Question: How does oxygen transfer from a hot crucible wall scale in a silicon melt?

A silicon melt of depth h = 50 mm stands in a silica crucible of radius R = 100 mm. The vertical side wall is ΔT = 10 K hotter than the core of the melt, so melt rises along it and picks up oxygen from the dissolving silica. Gravity is g = 9.81 m/s². I describe the melt by a model with these assumed round values:

kinematic viscosity ν = 3 × 10⁻⁷ m²/s
thermal diffusivity κ = 3 × 10⁻⁵ m²/s
thermal expansion coefficient β = 1.4 × 10⁻⁴ K⁻¹
oxygen diffusivity D = 2 × 10⁻⁸ m²/s
oxygen concentration in the melt at the wall c_w = 2 × 10¹⁸ cm⁻³
oxygen concentration in the core c_∞ = 5 × 10¹⁷ cm⁻³

The flow is steady, laminar and driven by thermal buoyancy, with no rotation, magnetic field or surface-tension stress. The core is at rest and is held at uniform temperature and concentration. The Grashof, Prandtl and Schmidt numbers are

Gr = gβΔT h³/ν², Pr = ν/κ, Sc = ν/D.

(a) How do the oxygen layer thickness δ_c and the mean mass-transfer coefficient k_c scale for Pr ≪ 1 and Sc ≫ 1, and what is the prefactor? Since heat drives the flow, should Pr not appear?

(b) What are δ_c and k_c here, and how many oxygen atoms does the side wall release per second?

(c) How large is the first correction for finite Sc?

(d) What changes if ΔT or h is halved?

Answer

In these limits δ_c scales as h Gr^(−1/4) Sc^(−1/3) and k_c as (D/h) Gr^(1/4) Sc^(1/3). Pr drops out because, as Pr → 0, the temperature across the viscous layer tends to the wall temperature, so the wall shear that carries the oxygen becomes independent of κ. All numbers below are results for your model melt.

1. Premises and conventions

Treat the wall as a flat, isothermal, no-slip plate, which requires all layers to be thin compared with R. Let x run upward from its lower edge and y into the melt, with velocity components u and v. The layers start at x = 0, and the free surface at x = h does not act back on them. The oxygen is dilute: it adds no buoyancy, and its release causes no flow through the wall.

Define θ = (T − T_∞)/ΔT and φ = (c − c_∞)/(c_w − c_∞), where T_∞ is the core temperature. With constant properties and the Boussinesq approximation, the boundary-layer equations are

∂u/∂x + ∂v/∂y = 0,
u ∂u/∂x + v ∂u/∂y = ν ∂²u/∂y² + gβΔT θ,
u ∂θ/∂x + v ∂θ/∂y = κ ∂²θ/∂y²,
u ∂φ/∂x + v ∂φ/∂y = D ∂²φ/∂y².   (1)

At the wall u = v = 0 and θ = φ = 1. Far from it u, θ and φ vanish.

The oxygen flux, counted positive into the melt, is j = −D ∂c/∂y at y = 0. The local transfer coefficient is k(x) = j/(c_w − c_∞). Its average over the height is k_c, and the layer thickness is defined by δ_c = D/k_c.

2. Where the exponents come from

For Pr ≪ 1 the heated layer is much wider than the layer in which friction acts. In most of it buoyancy therefore balances inertia, U²/h ~ gβΔT, and the speed is

U ~ (gβΔT h)^(1/2) = (ν/h) Gr^(1/2).

During the transit time h/U, momentum and heat diffuse over the distances

δ_v ~ (νh/U)^(1/2) = h Gr^(−1/4),
δ_T ~ (κh/U)^(1/2) = h (Gr Pr²)^(−1/4).

Their ratio is δ_v/δ_T ~ Pr^(1/2), consistent with the starting point. The boundary-layer form (1) requires δ_T ≪ h, that is Gr Pr² ≫ 1.

The velocity climbs from zero to U across δ_v, so the wall shear rate is γ ~ U/δ_v = (ν/h²) Gr^(3/4). For Sc ≫ 1 the oxygen stays within this shear zone and is carried upward at the speed γδ_c. Balancing advection against diffusion, γδ_c/h ~ D/δ_c², gives

δ_c ~ (Dh/γ)^(1/3) = h Gr^(−1/4) Sc^(−1/3).

The prefactor follows from solving (1) in the same limits.

3. Similarity form

Introduce a local speed and a local viscous length,

U(x) = (2gβΔT x)^(1/2), b(x) = [4νx/(3U)]^(1/2),   (2)

and put ξ = y/b. Since U ∝ x^(1/2) and b ∝ x^(1/4), the stream function U b F(ξ) gives

u = U F′, v = −(Ub/4x)(3F − ξF′),

which satisfies continuity. In the momentum equation the inertial terms become (U²/x)(F′²/2 − 3FF″/4), friction becomes (3U²/4x)F‴, and buoyancy becomes (U²/2x)θ. In the oxygen equation the advective terms become −(3U/4x)Fφ′ and diffusion becomes (3U/4x)φ″/Sc. The heat equation has the same form with Pr in place of Sc. Hence

F‴ + FF″ + (2/3)(θ − F′²) = 0,   (3)
θ″ + Pr Fθ′ = 0, φ″ + Sc Fφ′ = 0,   (4)

with F(0) = F′(0) = 0.

Equations (4) are of first order in θ′ and φ′. For example, φ′ = φ′(0) exp(−Sc G), where G(ξ) is the integral of F from 0 to ξ. Both θ and φ fall by 1 across the layer, so

−θ′(0) = 1/I(Pr), −φ′(0) = 1/I(Sc),
I(P) = ∫₀^∞ exp[−P G(ξ)] dξ.   (5)

The local transfer coefficient is then

k(x) = D/[b(x) I(Sc)].   (6)

4. Why Pr drops out

Take the solution in which the melt moves upward everywhere, F′ ≥ 0. At the velocity maximum F″ = 0 and F‴ ≤ 0, so (3) gives F′² ≤ θ ≤ 1. It follows that G ≤ ξ²/2, and (5) gives I(Pr) ≥ [π/(2Pr)]^(1/2). The temperature profile is steepest at the wall, because G ≥ 0, and therefore

1 − θ ≤ ξ (2Pr/π)^(1/2).   (7)

As Pr → 0 at fixed ξ, θ tends to 1. The viscous layer then feels the full buoyancy, and (3) reduces to

F‴ + FF″ + (2/3)(1 − F′²) = 0.   (8)

On the outer side of the viscous layer the velocity levels off, for which (8) requires F′ → 1. The return to rest takes place farther out, at ξ of order Pr^(−1/2). Neither (8) nor its boundary conditions contain a parameter, so a = F″(0) is a pure number and the wall shear rate γ = aU/b is independent of κ.

5. The wall shear

Take the solution of (8) in which F′ rises monotonically from 0 to 1. Multiply (8) by F″ and integrate from 0 to ∞. The first term gives −a²/2 and the last gives (2/3)(1 − 1/3) = 4/9, so

a² = 8/9 + 2J, J = ∫₀^∞ F F″² dξ.   (9)

Now use s = F′ as the variable and write F″ = τ(s). Then dξ = ds/τ and F = ∫₀^s r dr/τ(r), which turns J into

J = ∫₀¹ ds ∫₀^s r [τ(s)/τ(r)] dr.

A constant factor in τ cancels, so J depends on the shape of the velocity profile and not on its width. Moreover, (8) makes F‴ negative, so τ decreases and the ratio in brackets lies between 0 and 1. This gives 0 < J < 1/6, and thus

8/9 < a² < 11/9.   (10)

To fix a value within these bounds, approximate the shape by F′ = tanh(λξ), with any λ > 0. Then τ = λ(1 − s²), and

J = −(1/2) ∫₀¹ (1 − s²) ln(1 − s²) ds = 5/9 − (2/3) ln 2,

a ≈ [2 − (4/3) ln 2]^(1/2) = 1.04.

6. The oxygen layer: part (a)

At the wall (8) gives F‴(0) = −2/3, so

F = aξ²/2 − ξ³/9 + …, G = aξ³/6 − ξ⁴/36 + …   (11)

For large Sc the integral I(Sc) is dominated by small ξ, and the first term of G gives its leading order. Put ξ = ℓt with ℓ = [6/(a Sc)]^(1/3). With Γ the gamma function,

I(Sc) = ℓ ∫₀^∞ exp(−t³) dt = Γ(4/3) ℓ.   (12)

By (6), k varies as x^(−1/4), so its average over the height is k_c = (4/3) k(h). From (2), b(h) = (2/√3) h (2Gr)^(−1/4). Inserting this and (12) into (6) yields

k_c = C (D/h) Gr^(1/4) Sc^(1/3),
δ_c = (h/C) Gr^(−1/4) Sc^(−1/3),   (13)

C = (2/√3) 2^(1/4) (a/6)^(1/3)/Γ(4/3) ≈ 0.857.

Because a enters through its cube root, the bounds (10) confine C to the range from 0.830 to 0.875, independently of the tanh approximation. Equation (13) holds for steady laminar flow with Pr ≪ 1, Sc ≫ 1 and Gr Pr² ≫ 1.

The oxygen balance provides a check on the factor 4/3. Integrating the second of equations (4) by parts gives ∫₀^∞ F′φ dξ = 1/[Sc I(Sc)]. The excess oxygen carried upward at x = h, per unit length of circumference, is therefore (c_w − c_∞) U b/[Sc I(Sc)]. With Ub² = 4νh/3 this equals (c_w − c_∞)(4/3) h k(h), which is the amount released by the wall below.

7. Numbers: part (b)

The buoyant acceleration and the dimensionless groups are

gβΔT = 9.81 m/s² × 1.4 × 10⁻⁴ K⁻¹ × 10 K = 0.0137 m/s²,

Gr = 0.0137 m/s² × (0.0500 m)³/(3 × 10⁻⁷ m²/s)² = 1.91 × 10⁷,

Pr = (3 × 10⁻⁷ m²/s)/(3 × 10⁻⁵ m²/s) = 0.010,

Sc = (3 × 10⁻⁷ m²/s)/(2 × 10⁻⁸ m²/s) = 15.

Then Gr Pr² = 1910, and the thermal scale h (Gr Pr²)^(−1/4) is 7.6 mm, less than a fifth of h and less than a tenth of R. At the top of the wall, (2) gives U = 37.1 mm/s and b = 0.735 mm, so the shear rate there is γ = aU/b = 52.3 s⁻¹.

With Gr^(1/4) = 66.1 and Sc^(1/3) = 2.47, equation (13) gives

k_c h/D = 0.857 × 66.1 × 2.47 = 140,

k_c = 140 × (2 × 10⁻⁸ m²/s)/(0.0500 m) = 5.58 × 10⁻⁵ m/s,

δ_c = 50 mm/140 = 0.358 mm.

The local thickness at the top is D/k(h) = (4/3)δ_c = 0.477 mm, which is smaller than b there and corresponds to ξ = 0.650. By (7), the temperature excess at that distance falls short of its wall value by at most 5.2 percent.

The oxygen excess dies away in a zone where the melt is still gaining speed and the temperature excess has barely dropped, which is why the wall shear sets the transfer and κ drops out. The curves show the top of the wall for Pr = 0.010 and Sc = 15: φ to leading order in large Sc, the approximate velocity u/U = tanh(ay/b), and the lower bound on θ from (7).

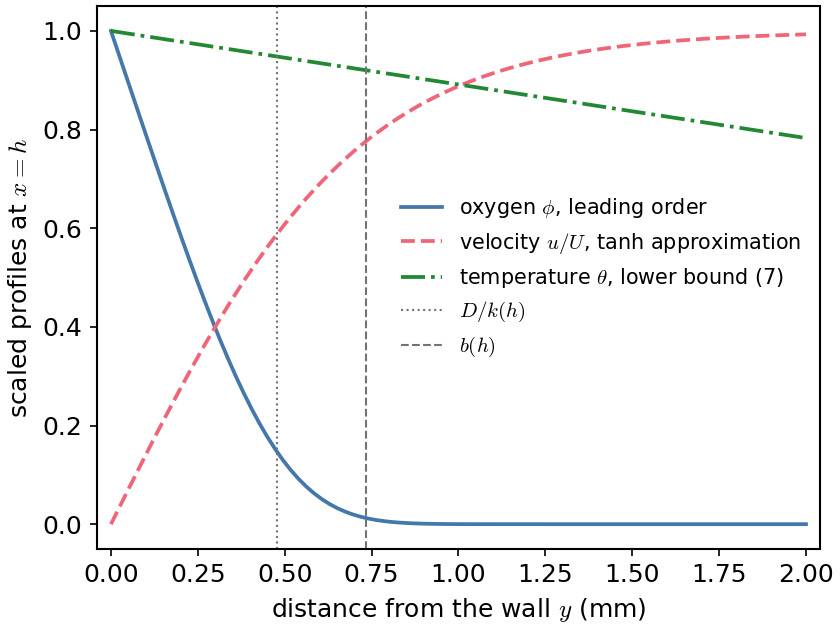

The mean flux is

k_c (c_w − c_∞) = 0.00558 cm/s × 1.50 × 10¹⁸ cm⁻³ = 8.38 × 10¹⁵ cm⁻² s⁻¹.

The wetted side wall has the area A = 2πRh = 314 cm², so it releases

Q = A k_c (c_w − c_∞) = 2.63 × 10¹⁸ oxygen atoms per second.

8. Finite Sc: part (c)

Keep the second term of G in (11). The exponent in (5) becomes −t³ + ℓt⁴/(6a). Expand to first order in ℓ and use ∫₀^∞ t⁴ exp(−t³) dt = Γ(5/3)/3 to obtain

I(Sc) ≈ Γ(4/3) ℓ (1 + ε),

ε = ℓ Γ(2/3)/[9a Γ(1/3)] = 0.097 Sc^(−1/3).

The correction is positive because the velocity profile bends below its wall tangent and carries less oxygen than a linear profile would. For Sc = 15 it is ε = 0.039. To this order, still in the limit Pr → 0, δ_c is multiplied by 1 + ε, while k_c and Q are divided by it:

δ_c = 0.37 mm, k_c = 5.4 × 10⁻⁵ m/s, Q = 2.5 × 10¹⁸ s⁻¹.

9. Changing ΔT or h: part (d)

Written out in the dimensional quantities, (13) reads

k_c = C (gβΔT/h)^(1/4) D^(2/3) ν^(−1/6).

At fixed R, c_w and c_∞ the release rate therefore varies as Q ∝ ΔT^(1/4) h^(3/4). The correction ε contains neither ΔT nor h and leaves these exponents unchanged.

Halving ΔT multiplies both k_c and Q by 2^(−1/4) = 0.841. Halving h multiplies k_c by 2^(1/4) = 1.19 and Q by 2^(−3/4) = 0.595. Since the melt volume πR²h is halved as well, the oxygen supply from the side wall per unit volume of melt rises by the factor 1.19.